\section*{Thin-film slope descriptor for an arbitrary Fermi surface}

\subsection*{Statement and premises}

A metal film occupies $0<z<d$ and carries a current along $x$. Its resistivity is $\rho(d)$, and $\rho_0$ is the limit of $\rho(d)$ for $d\to\infty$. The result derived here is
\begin{equation}
\lim_{d\to\infty} d\,[\rho(d)-\rho_0]=(1-p)\,\mathcal S,\qquad
\mathcal S=\frac{\langle v_x^2|v_z|\rangle}{e^2N\langle v_x^2\rangle^2}.
\label{eq:result}
\end{equation}
Here $p$ is the specularity of the two faces, $e>0$ is the elementary charge, $N$ is the density of states per volume and energy at the Fermi level with both spins counted, and $\langle\cdot\rangle$ is the average over the states at the Fermi level. The descriptor $\mathcal S$ contains no relaxation time. The premises are as follows.

\begin{enumerate}
\item The carriers are bulk band states with energies $\varepsilon_n(\mathbf k)$ and velocities $\mathbf v=\hbar^{-1}\nabla_{\mathbf k}\varepsilon_n$. They obey the linearised Boltzmann equation with one relaxation time $\tau$, the same for all states, positions and thicknesses.
\item The electron gas is degenerate, so that $-\partial f_0/\partial\varepsilon$ is replaced by $\delta(\varepsilon-\varepsilon_F)$, where $f_0$ is the equilibrium occupation. The speeds on the Fermi surface are bounded, and $v_m>0$ denotes the largest value of $|v_z|$.
\item The bands satisfy $\varepsilon_n(-\mathbf k)=\varepsilon_n(\mathbf k)$, and the film plane is a mirror plane of the bands: $\varepsilon_n(k_x,k_y,-k_z)=\varepsilon_n(k_x,k_y,k_z)$.
\item The bands are also even in $k_y$. This makes $x$ a principal axis of conduction in the plane.
\item Both faces have the same constant $p$, with $0\le p\le1$. An arriving electron is reflected with probability $p$ into the mirror state $\bar{\mathbf k}=(k_x,k_y,-k_z)$ of the same band. Otherwise it returns diffusely, with an occupation that depends on energy alone.
\end{enumerate}

Apart from these symmetries, the shape and the number of the Fermi-surface sheets are arbitrary.

\subsection*{Averages at the Fermi level}

For a function $F$ of the state, the density of states and the average are defined by
\begin{equation}
N\langle F\rangle=\sum_n\int\frac{d^3k}{(2\pi)^3}\,F_n(\mathbf k)\,
\delta\big(\varepsilon_n(\mathbf k)-\varepsilon_F\big),
\label{eq:average}
\end{equation}
where $n$ counts spin states separately and $F=1$ gives $N$. Two such quantities enter the result:
\begin{equation}
K=N\langle v_x^2\rangle,\qquad M=N\langle v_x^2|v_z|\rangle .
\label{eq:KM}
\end{equation}
Both are sums over sheets, and $\mathcal S=M/(e^2K^2)$, because one factor $N$ cancels between $M$ and $K^2$.

\subsection*{Transport equation}

A uniform field $E$ along $x$ exerts the force $-eE$ on an electron. The occupation is written as
\begin{equation}
f=f_0+\Big(-\frac{\partial f_0}{\partial\varepsilon}\Big)\Phi(z,\mathbf k),
\end{equation}
where $\Phi$ is of first order in $E$. The stationary Boltzmann equation is
\begin{equation}
v_z\frac{\partial f}{\partial z}-\frac{eE}{\hbar}\frac{\partial f}{\partial k_x}
=-\frac{f-f_0}{\tau}.
\end{equation}
To first order in $E$, the field term contains $\partial f_0/\partial k_x=\hbar v_x\,\partial f_0/\partial\varepsilon$. Division by $-\partial f_0/\partial\varepsilon$ then gives
\begin{equation}
v_z\frac{\partial\Phi}{\partial z}+\frac{\Phi}{\tau}=-eEv_x .
\label{eq:boltzmann}
\end{equation}
A particular solution is the bulk one, $\Phi_0=-eE\tau v_x$. The homogeneous equation has solutions proportional to $\exp[-z/(\tau v_z)]$. The amplitude of this term may depend on the state and is fixed by the faces.

Electrons with $v_z>0$ start at $z=0$, and those with $v_z<0$ start at $z=d$. The two faces are alike and the bands are mirror symmetric, so a state and its mirror partner have the same amplitude $A$ when each is referred to its own starting face:
\begin{equation}
\Phi=-eE\tau v_x\times
\begin{cases}
1-A\,e^{-z/(\tau|v_z|)}, & v_z>0,\\
1-A\,e^{-(d-z)/(\tau|v_z|)}, & v_z<0.
\end{cases}
\label{eq:solution}
\end{equation}

\subsection*{Conditions at the faces}

At $z=0$ the diffusely returning electrons contribute a constant $c$ to $\Phi$ at the Fermi level. For $v_z>0$ the boundary condition is therefore
\begin{equation}
\Phi(0,\mathbf k)=p\,\Phi(0,\bar{\mathbf k})+c .
\label{eq:boundary}
\end{equation}
No electron crosses the face, so the outgoing flux equals the arriving flux. This fixes $c$ through
\begin{equation}
c\;N\big\langle v_z\big\rangle_{v_z>0}=(1-p)\,N\big\langle|v_z|\,\Phi(0,\mathbf k)\big\rangle_{v_z<0},
\label{eq:flux}
\end{equation}
where the subscript restricts the integration in \eqref{eq:average} to the stated states, without a new normalisation.

The right-hand side vanishes for the form \eqref{eq:solution}. To see this, combine $\mathbf k\to-\mathbf k$ with the mirror operation. The product maps $(k_x,k_y,k_z)$ to $(-k_x,-k_y,k_z)$ and leaves the energy unchanged. It reverses $v_x$ and $v_y$ and keeps $v_z$. The function $\Phi$ in \eqref{eq:solution} is $v_x$ times a function of $z$ and $v_z$, provided that $A$ depends on the state through $|v_z|$ alone, which is confirmed below. The states of each pair then cancel in \eqref{eq:flux}, and $c=0$.

With $c=0$ and the abbreviation
\begin{equation}
q=\exp\!\Big(-\frac{d}{\tau|v_z|}\Big),
\end{equation}
the condition \eqref{eq:boundary} becomes, after division by $-eE\tau v_x$, which is the same for $\mathbf k$ and $\bar{\mathbf k}$,
\begin{equation}
1-A=p\,(1-Aq)\quad\Longrightarrow\quad A=\frac{1-p}{1-pq}.
\label{eq:A}
\end{equation}
States with $v_x=0$ have $\Phi=0$ and satisfy the condition directly. The amplitude depends on the state through $|v_z|$ alone, as required. The condition at $z=d$ is the mirror image and gives the same $A$.

The same pairing shows that the solution is consistent inside the film. It gives $\langle\Phi\rangle=0$ at every $z$, so there is no excess charge, no additional field arises, and relaxation towards $f_0$ conserves the number of electrons. It also gives $\langle v_z\Phi\rangle=0$, so no current flows along the normal. Finally, $k_y\to-k_y$ reverses $v_y$ and keeps $v_x$ and $v_z$, so $\langle v_y\Phi\rangle=0$ and the current is parallel to $E$. The film resistivity is therefore the reciprocal of the conductivity along $x$.

\subsection*{Conductivity at finite thickness}

The current density averaged over the thickness is
\begin{equation}
\bar\jmath_x=-\frac{e}{d}\int_0^d N\langle v_x\Phi\rangle\,dz .
\end{equation}
For either sign of $v_z$ the exponential in \eqref{eq:solution} has the thickness average
\begin{equation}
\frac1d\int_0^d e^{-z/(\tau|v_z|)}\,dz=\frac{\tau|v_z|}{d}\,(1-q).
\end{equation}
Inserting this together with \eqref{eq:A} and dividing by $E$ gives
\begin{equation}
\sigma(d)=e^2\tau N\left[\langle v_x^2\rangle-(1-p)\frac{\tau}{d}
\Big\langle v_x^2|v_z|\,\frac{1-q}{1-pq}\Big\rangle\right].
\label{eq:sigma}
\end{equation}
As $d\to\infty$ the second term vanishes, since the fraction lies between 0 and 1. The bulk values are
\begin{equation}
\sigma_0=e^2\tau K,\qquad \rho_0=\frac{1}{e^2\tau K}.
\label{eq:bulk}
\end{equation}

\subsection*{Thick-film limit}

The fraction in \eqref{eq:sigma} is split into its limit and a remainder:
\begin{equation}
\frac{1-q}{1-pq}=1-\frac{(1-p)q}{1-pq}.
\label{eq:split}
\end{equation}
With the length
\begin{equation}
\ell=\tau\,\frac{\langle v_x^2|v_z|\rangle}{\langle v_x^2\rangle}=\frac{\tau M}{K}
\end{equation}
and $s=(1-p)\ell/d$, the conductivity reads
\begin{equation}
\sigma(d)=\sigma_0\,(1-s+r),\qquad
r=\frac{(1-p)\tau}{d\,\langle v_x^2\rangle}
\Big\langle v_x^2|v_z|\,\frac{(1-p)q}{1-pq}\Big\rangle .
\end{equation}
The remainder is bounded by means of the identity
\begin{equation}
q-\frac{(1-p)q}{1-pq}=\frac{pq(1-q)}{1-pq}\ge0 .
\label{eq:bound}
\end{equation}
Since $q\le\exp[-d/(\tau v_m)]$ on the whole Fermi surface, it follows that
\begin{equation}
0\le r\le s\,e^{-d/(\tau v_m)} .
\end{equation}
The conductivity thus has a term in $1/d$ followed by an exponentially small remainder. Taking the reciprocal gives
\begin{equation}
\rho(d)-\rho_0=\rho_0\,\frac{s-r}{1-s+r}.
\label{eq:fullrho}
\end{equation}
Now multiply by $d$ and let $d\to\infty$ at fixed $\tau$. The product $ds$ equals $(1-p)\ell$ at every thickness, $dr$ tends to zero by the bound, and the denominator tends to 1. Hence
\begin{equation}
\lim_{d\to\infty}d\,[\rho(d)-\rho_0]=(1-p)\,\rho_0\ell
=(1-p)\,\frac{1}{e^2\tau K}\,\frac{\tau M}{K}
=(1-p)\,\frac{M}{e^2K^2}.
\end{equation}
The relaxation time cancels in the last step. Inserting \eqref{eq:KM} gives \eqref{eq:result}, and to first order in $1/d$
\begin{equation}
\rho(d)=\rho_0+\frac{(1-p)\,\mathcal S}{d}+O(d^{-2}).
\label{eq:first}
\end{equation}

\subsection*{Two consequences}

For $p<1$ a slope can be assigned to a film of finite thickness:
\begin{equation}
\mathcal S_d=\frac{d\,[\rho(d)-\rho_0]}{1-p}.
\label{eq:apparent}
\end{equation}
In \eqref{eq:fullrho} the quantities $s$ and $r$ depend on $d$ and $\tau$ through $d/\tau$, and $d\rho_0$ is proportional to $d/\tau$. At given bands and $p$, therefore, $\mathcal S_d$ is a function of $d/\tau$. Halving both thickness and relaxation time leaves it unchanged.

The second consequence concerns the scale of the velocities. For spin-degenerate sheets the delta function in \eqref{eq:average} turns the volume integral into an integral over the Fermi surface with area element $dS$:
\begin{equation}
N\langle F\rangle=\frac{1}{4\pi^3\hbar}\int\frac{F}{|\mathbf v|}\,dS .
\label{eq:surface}
\end{equation}
If all velocities are multiplied by one factor at fixed shape of the surface, $K$ grows by this factor and $M$ by its square. The ratio $M/K^2$ is unchanged. The descriptor thus depends on the shape and size of the Fermi surface and on the relative speeds over it, but not on their common scale.

\subsection*{Evaluation for ellipsoidal sheets}

Let a spin-degenerate sheet be an ellipsoid of revolution about $x$, centred at $\mathbf k=0$, with semi-axes $k_c$ along $x$ and $k_a$ along $y$ and $z$. Its band is quadratic, with its minimum an energy $W$ below $\varepsilon_F$. With $k_x=k_cu_x$, $k_y=k_au_y$ and $k_z=k_au_z$, the energy measured from the minimum is $W|\mathbf u|^2$, and the Fermi surface is the unit sphere $|\mathbf u|=1$. On it
\begin{equation}
v_x=v_cu_x,\quad v_z=v_au_z,\quad
v_c=\frac{2W}{\hbar k_c},\quad v_a=\frac{2W}{\hbar k_a}=\frac{k_c}{k_a}\,v_c .
\label{eq:speeds}
\end{equation}
The volume element is $d^3k=k_ck_a^2\,d^3u$, and the radial integral of $u^2\delta(Wu^2-W)$ equals $1/(2W)$. With $2W=\hbar k_cv_c$, the contribution of the sheet to \eqref{eq:average} is
\begin{equation}
(N\langle F\rangle)_{\rm sheet}=\frac{k_ck_a^2}{4\pi^3}\,\frac{1}{2W}\int F\,d\Omega
=\frac{k_a^2}{\pi^2\hbar v_c}\,\langle F\rangle_\Omega ,
\end{equation}
where $\langle\cdot\rangle_\Omega$ is the uniform average over directions of $\mathbf u$. The direction averages are $\langle u_x^2\rangle_\Omega=1/3$ by symmetry and
\begin{equation}
\langle u_x^2|u_z|\rangle_\Omega=\int_0^1\frac{1-w^2}{2}\,w\,dw=\frac18 ,
\end{equation}
because $w=|u_z|$ is uniformly distributed between 0 and 1, and $u_x^2$ has the mean $(1-w^2)/2$ at fixed $w$. For several sheets $i$ it follows that
\begin{equation}
K=\sum_i\frac{k_{a,i}^2v_{c,i}}{3\pi^2\hbar},\qquad
M=\sum_i\frac{k_{a,i}^2v_{c,i}v_{a,i}}{8\pi^2\hbar},
\label{eq:sheets}
\end{equation}
\begin{equation}
\mathcal S=\frac{9\pi^2\hbar}{8e^2}\,
\frac{\sum_ik_{a,i}^2v_{c,i}v_{a,i}}{\big(\sum_ik_{a,i}^2v_{c,i}\big)^2}.
\label{eq:ellipsoids}
\end{equation}
For one sphere with $k_c=k_a=k_F$ and speed $v_F$, the length is $\ell=3v_F\tau/8$, and \eqref{eq:first} becomes $\rho=\rho_0[1+3(1-p)v_F\tau/(8d)]$. This is the thick-film form of the Fuchs--Sondheimer result for free electrons.

At finite thickness the remaining integral is
\begin{equation}
G_i=\int_0^1\frac{w(1-w^2)}{2}\,
\frac{1-e^{-a_i/w}}{1-p\,e^{-a_i/w}}\,dw,\qquad a_i=\frac{d}{\tau v_{a,i}},
\end{equation}
and \eqref{eq:sigma} takes the form
\begin{equation}
\sigma(d)=e^2\tau\Big[K-(1-p)\frac{8\tau}{d}\sum_iM_iG_i\Big],
\label{eq:filmellipsoid}
\end{equation}
where $M_i$ is the term of sheet $i$ in $M$. For $a_i\to\infty$, $G_i\to1/8$ and the thick-film term is recovered.

\subsection*{Numerical illustration: current along the $c$ axis}

The geometry is that of a MoP film with its $c$ axis in the film plane and the current along $c$, so that $x$ is the $c$ direction. The electronic structure is a model with two ellipsoidal sheets of revolution about $c$. All its parameters are assumed, and the results belong to the model, not to MoP as a material.

The outer sheet has the assumed values $k_a=$ 8 nm$^{-1}$, $k_c=$ 6 nm$^{-1}$ and $v_c=$ 0.8 nm/fs. The inner sheet has the assumed values $k_a=$ 5 nm$^{-1}$, $k_c=$ 4 nm$^{-1}$ and $v_c=$ 0.4 nm/fs. Equation \eqref{eq:speeds} gives the transverse speeds $v_a=$ 0.600 nm/fs and 0.320 nm/fs. Both sheets satisfy the symmetry premises.

From \eqref{eq:ellipsoids} the descriptor is
\begin{equation}
\mathcal S=\text{413 }\Omega\,\text{nm}^2 .
\end{equation}
No relaxation time has entered so far. An assumed $\tau=$ 20 fs sets the bulk resistivity to $\rho_0=$ 99.4 $\Omega\,$nm and the length to $\ell=$ 4.16 nm. With an assumed specularity $p=$ 0.2, the first-order formula \eqref{eq:first} and the full expression \eqref{eq:filmellipsoid} give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (nm) & $\rho$, first order ($\Omega\,$nm) & $\rho$, full ($\Omega\,$nm) & $\mathcal S_d$ ($\Omega\,$nm$^2$)\\
\hline
20 & 115.90 & 118.19 & 470.3\\
80 & 103.51 & 103.69 & 431.0\\
320 & 100.41 & 100.42 & 417.4\\
\hline
\end{tabular}
\end{center}

In each row the full resistivity exceeds the first-order value, and down the table $\mathcal S_d$ decreases towards $\mathcal S$. At $d=$ 80 nm the first-order size term $(1-p)\mathcal S/d$ is 4.13 $\Omega\,$nm. If $\tau$ is halved, $\rho_0$ doubles to 199 $\Omega\,$nm, while this size term keeps its value.

The thickness $d$ is varied in the plot of $\mathcal S_d$ from the full expression, for relaxation times of 10, 20 and 40 fs, with the two sheets and $p=$ 0.2 held fixed. At small thickness the curves are separate, and the longer relaxation time gives the larger $\mathcal S_d$. Towards thick films all three approach the same value $\mathcal S$, marked by the horizontal line.

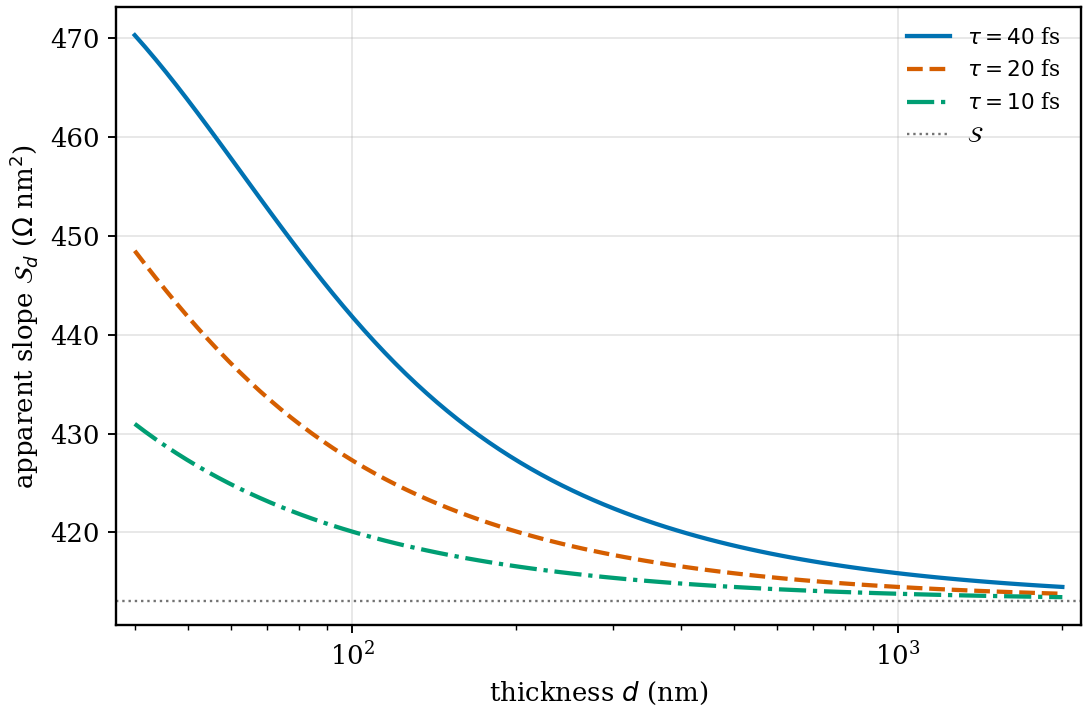

